# F centre in KBr: response of the absorption energy to changes of the well

## Question

An F centre is an electron held at a vacant anion site. In rock-salt KBr the site has six K neighbours at the distance $d=a/2$, where $a$ is the lattice constant. Model the centre as one electron of free mass $m$ in a cubic well with hard walls, zero potential inside and side $L=a$, the distance between two opposite K neighbours. The labels 1s and 2p denote the lowest state and the first excited states of the well.

Data for KBr, as compiled values: $a$ = 6.6 Å (Wikipedia), bulk modulus $B$ = 15.4 GPa (Toher 2017), $C_{11}$ = 34.76 GPa and $C_{12}$ = 5.7 GPa (Oses 2018).

The Mollwo-Ivey relation is supplied for comparison in its fitted form $E_\text{fit}=C\,(d/\text{Å})^{-n}$, with $C$ = 17.7 eV and $n$ = 1.84.

**(a)** Derive the 1s to 2p energy $E$ and evaluate it for KBr.

For each change below, predict the sign of the response of $E$ by reasoning, then calculate its size. All conditions not named stay as they were.

**(b)** A hydrostatic pressure $P$ = 0.5 GPa is applied.

**(c)** Instead, a compressive stress $\sigma$ = 0.1 GPa is applied along the cube axis $z$, with free side faces.

**(d)** The hard walls are replaced by walls of finite height $V_0$, with an assumed value of 8 eV.

**(e)** All lattice distances grow by 5 %. Compare hard walls, finite walls of fixed height, and finite walls whose height varies as $1/L$.

**(f)** In the well of part (d), first the electron mass and then the wall height is raised by 10 %.

## Solution

### (a) Reference energy

The potential inside the cube is zero, so the wave function is a product of three standing waves. Each must vanish on two opposite walls, which leaves $\sin(n_i\pi x_i/L)$ with $n_i=1,2,\dots$ for coordinates measured from a corner. The energy is

$$E_{n_x n_y n_z}=\frac{\pi^2\hbar^2}{2mL^2}\left(n_x^2+n_y^2+n_z^2\right).$$

The 1s state is $(1,1,1)$, with the bracket equal to 3. The 2p states are $(2,1,1)$, $(1,2,1)$ and $(1,1,2)$, with the bracket equal to 6. Hence

$$E=\frac{3\pi^2\hbar^2}{2mL^2}.$$

The transition is dipole allowed, because the matrix element of $x$ between the normalised states $n_x=1$ and $n_x=2$ is

$$\frac{2}{L}\int_0^L x\,\sin\frac{\pi x}{L}\,\sin\frac{2\pi x}{L}\,dx=-\frac{16L}{9\pi^2}\neq 0 .$$

The prefactor $3\pi^2\hbar^2/(2m)$ is 1.13 eV nm². With $L=a$ the model gives $E$ = 2.59 eV, or a vacuum wavelength of 479 nm. Since $L=2d$, the energy varies as $d^{-2}$. This is the Mollwo-Ivey form with exponent 2.

At the same $d$ the supplied fit gives 1.97 eV, which is below the hard-wall value.

### (b) Hydrostatic pressure

**Reasoning.** Pressure shortens all three sides equally. A shorter side forces a larger curvature on each standing wave and raises both levels by the same factor. Their difference rises by that factor too, so the band moves to higher energy. The three 2p states stay degenerate because the well remains a cube.

**Calculation.** Take $B=-V\,dP/dV$ as constant over the pressure range, and let the well follow the lattice. Integration gives $V'/V=e^{-P/B}$, where primes mark values under pressure. With $V\propto L^3$,

$$L'=L\,e^{-P/(3B)},\qquad \frac{E'}{E}=e^{2P/(3B)} .$$

The side changes by −1.08 %. The energy changes by +2.19 %, which is +56.7 meV.

To first order the relative energy change is $-2$ times the relative length change. The minus sign comes from the inverse dependence on length, and the factor 2 is the exponent.

### (c) Stress along one cube axis

**Reasoning.** The well becomes a box with sides $L_x=L_y\neq L_z$. Exciting the motion along one axis leaves the energies of the other two motions unchanged, and these cancel in the difference. The transition energy therefore depends on one side alone:

$$E_i=\frac{3\pi^2\hbar^2}{2mL_i^2},\qquad i=x,y,z .$$

The stress shortens $L_z$, so $E_z$ rises. The free side faces move outward, so $E_x=E_y$ falls. The band splits into one component above the old energy and a doubly degenerate one below it. Light polarised along $z$ drives the upper component, since the matrix element of $z$ from 1s vanishes for the states excited along $x$ or $y$.

**Calculation.** Count extension as positive strain. Hooke's law for a cubic crystal, with normal stresses $(0,0,-\sigma)$, reads

$$C_{11}\varepsilon_x+C_{12}(\varepsilon_y+\varepsilon_z)=0,\qquad C_{11}\varepsilon_z+C_{12}(\varepsilon_x+\varepsilon_y)=-\sigma ,$$

together with $\varepsilon_x=\varepsilon_y$. The solution is

$$\varepsilon_z=-\frac{(C_{11}+C_{12})\,\sigma}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad
\varepsilon_x=\frac{C_{12}\,\sigma}{(C_{11}-C_{12})(C_{11}+2C_{12})} .$$

The strains are $\varepsilon_z$ = −0.302 % and $\varepsilon_x$ = +0.0425 %. Inserting $L_i=L(1+\varepsilon_i)$ gives these shifts:

| Component | Shift in meV |
|---|---|
| Excited along $z$ | 15.7 |
| Excited along $x$ or $y$ | −2.20 |

To first order in the stress the splitting is

$$E_z-E_x=2E(\varepsilon_x-\varepsilon_z)=\frac{2E\sigma}{C_{11}-C_{12}} .$$

This formula gives 17.8 meV, and the difference of the two unexpanded energies is 17.9 meV.

The mean over the three 2p states moves, again to first order, by

$$\overline{\Delta E}=-\frac{2E}{3}\left(2\varepsilon_x+\varepsilon_z\right)=\frac{2E\sigma}{3(C_{11}+2C_{12})} .$$

For a cubic crystal $C_{11}+2C_{12}=3B$. The mean shift is therefore $2E\sigma/(9B)$, one third of the first-order shift $2EP/(3B)$ that a hydrostatic pressure $P=\sigma$ produces. The two elastic constants give $B$ = 15.4 GPa, which agrees with the bulk modulus of part (b) within 1 %.

### (d) Walls of finite height

**Model.** Let the potential be $v(x)+v(y)+v(z)$, with the origin now at the centre of the well. Each $v$ is zero for $|x|<L/2$ and equals $V_0$ outside. The problem then separates, and $E$ is the spacing of the two lowest levels of a one-dimensional well. The mass is the same inside and outside.

**Reasoning.** The electron now enters the walls, with a wave function that decays as $e^{-\kappa|x|}$. It gains room, and its levels sink. The upper level lies closer to the top of the wall, so its $\kappa$ is smaller and its tail longer. It should sink more than the lower one, and $E$ should fall. The calculation below proves this sign.

**Calculation.** For a level at energy $\epsilon$, set $u=\tfrac{L}{2}\sqrt{2m\epsilon}/\hbar$ and $q=\kappa L/2$. Then

$$u^2+q^2=z_0^2,\qquad z_0=\frac{L\sqrt{2mV_0}}{2\hbar} .$$

Continuity of the wave function and its slope at the wall gives $q=u\tan u$ for even states and $q=-u\cot u$ for odd states. Eliminating $q$ leaves one equation for each of the two lowest levels:

$$\cos u_1=\frac{u_1}{z_0}\quad\left(0<u_1<\tfrac{\pi}{2}\right),\qquad
\sin u_2=\frac{u_2}{z_0}\quad\left(\tfrac{\pi}{2}<u_2<\pi\right).$$

The second level exists if $z_0>\pi/2$. The transition energy is

$$E=V_0\,\frac{u_2^2-u_1^2}{z_0^2}=\frac{2\hbar^2}{mL^2}\left(u_2^2-u_1^2\right).$$

For $z_0\to\infty$ the roots tend to $\pi/2$ and $\pi$, and $E$ returns to $3\pi^2\hbar^2/(2mL^2)$.

The assumed wall height gives $z_0$ = 4.78, $u_1$ = 1.30 and $u_2$ = 2.57. The energy is 1.73 eV, a change of −33.2 % from the hard-wall value. The value from the supplied fit lies between the two model energies.

**Proof of the sign.** Take the logarithm of each root equation and differentiate. For the even level, $\ln z_0=\ln u_1-\ln\cos u_1$ gives $d\ln z_0/d\ln u_1=1+u_1\tan u_1=1+q_1$. The odd level gives $1+q_2$ in the same way. Therefore

$$D\equiv\frac{d(u_2^2-u_1^2)}{d\ln z_0}=\frac{2u_2^2}{1+q_2}-\frac{2u_1^2}{1+q_1}>0 ,$$

because $u_2>u_1$ and $q_2<q_1$. At fixed $L$ and $m$, a lower wall means a smaller $z_0$ and hence a smaller $E$.

The transition energy rises ever more slowly as the walls grow higher. The plot shows $E$ against $V_0$ for the free electron mass and $L=a$ = 6.6 Å, with horizontal lines for the hard-wall energy and the supplied fit at the same lattice constant. The curve crosses the fitted energy at a wall height above the assumed 8 eV and is still below the hard-wall energy at the right edge.

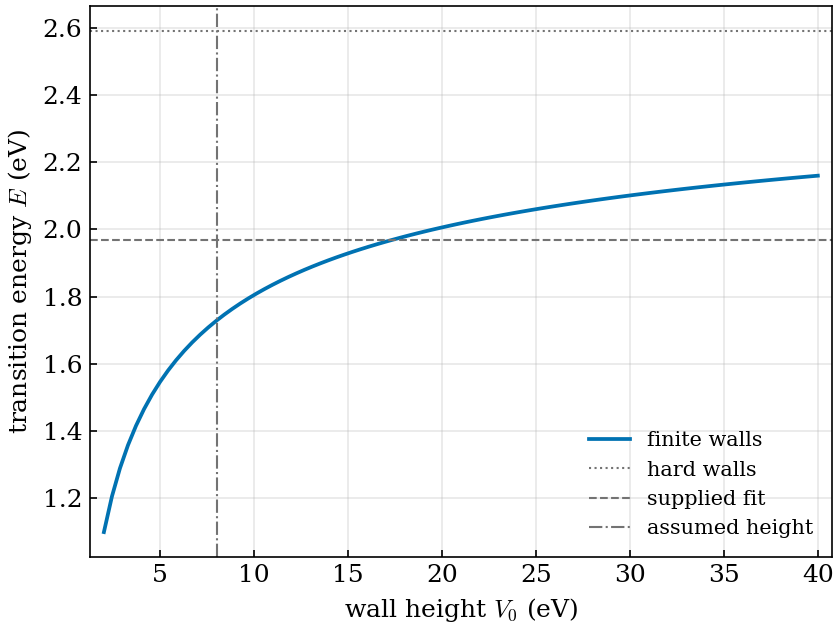

**Local exponent.** Define $p=-d\ln E/d\ln L$ at fixed $V_0$ and $m$. Since $z_0\propto L$ and $E\propto(u_2^2-u_1^2)/z_0^2$,

$$p=2-\frac{D}{u_2^2-u_1^2}<2 .$$

Finite walls of fixed height thus lower the exponent below the hard-wall value 2. For the assumed height, $p$ = 1.59. This is smaller than the exponent $n$ of the supplied fit, so a fixed height of this size lowers the exponent past the fitted one.

### (e) All distances grow

**Reasoning.** A wider well has a smaller level spacing, so $E$ falls with hard walls. With finite walls of fixed height it also falls, since $p$ is positive here, but less strongly, since $p<2$.

If the wall height varies as $1/L$, the walls sink while the well widens. This scaling holds for the electrostatic energy of an electron among fixed point charges when all distances grow by a common factor. Part (d) showed that lower walls reduce $E$. The second effect adds to the first, so the fall is stronger than at fixed height.

**Calculation.** The energy has the form $E=V_0f(z_0)$ with $z_0\propto L\sqrt{mV_0}$, and $d\ln f/d\ln z_0=-p$. Small changes therefore combine as

$$\frac{\delta E}{E}=-p\,\frac{\delta L}{L}-\frac p2\,\frac{\delta m}{m}+\left(1-\frac p2\right)\frac{\delta V_0}{V_0} .$$

For $V_0\propto 1/L$ put $\delta V_0/V_0=-\delta L/L$. The exponent becomes

$$p+\left(1-\frac p2\right)=1+\frac p2 ,$$

which lies halfway between $p$ and 2.

The next table lists the response to the growth of all distances. The finite-wall entries come from solving the root equations again with the new $L$ and $V_0$. The last column applies each exponent to the pressure of part (b), through the first-order rule $\delta E/E=(\text{exponent})\times P/(3B)$.

| Law | Exponent | Change of $E$ on growth, % | Change of $E$ under $P$, % |
|---|---|---|---|
| Hard walls | 2 | −9.30 | +2.16 |
| Finite walls, fixed height | 1.59 | −7.51 | +1.72 |
| Finite walls, height as $1/L$ | 1.79 | −8.39 | +1.94 |
| Supplied fit | 1.84 | −8.59 | +1.99 |

All four laws agree in sign. On growth, the response of the fit lies between that of hard walls and that of walls whose height varies as $1/L$. Of the two finite-wall laws, the one with varying height has the exponent closer to that of the fit.

### (f) Heavier electron, higher walls

**Reasoning for the mass.** With hard walls $E\propto 1/m$, so a heavier electron absorbs at lower energy. With finite walls a larger mass also increases $\kappa$ at a given distance below the top of the wall. The electron is then confined more tightly, which opposes part of the fall. The response should keep its sign and lose some of its size.

**Reasoning for the height.** Higher walls push the electron back into the well, so $E$ rises. With hard walls this response is absent.

**Calculation.** The general response formula gives $-p/2$ for the mass and $1-p/2$ for the height, as relative changes of $E$ per relative change of the parameter. These coefficients are −0.794 and +0.206.

Both changes multiply $z_0$ by the same factor, the square root of the ratio of new to old parameter. One new pair of roots therefore serves for both. In the mass change the prefactor $V_0$ stays fixed, and in the height change it grows as well. The results are:

| Change of +10 % in | Hard walls, change of $E$ in % | Finite walls, change of $E$ in % |
|---|---|---|
| Electron mass | −9.09 | −7.34 |
| Wall height | not applicable | +1.93 |

The mass response is weaker with finite walls than with hard ones, as the reasoning predicted. The height response is positive and smaller in size than the mass response.

The two coefficients differ by exactly 1, since $(1-p/2)-(-p/2)=1$. This follows from $E=V_0f(z_0)$: mass and height enter $z_0$ as the product $mV_0$, and the height appears once more as the prefactor.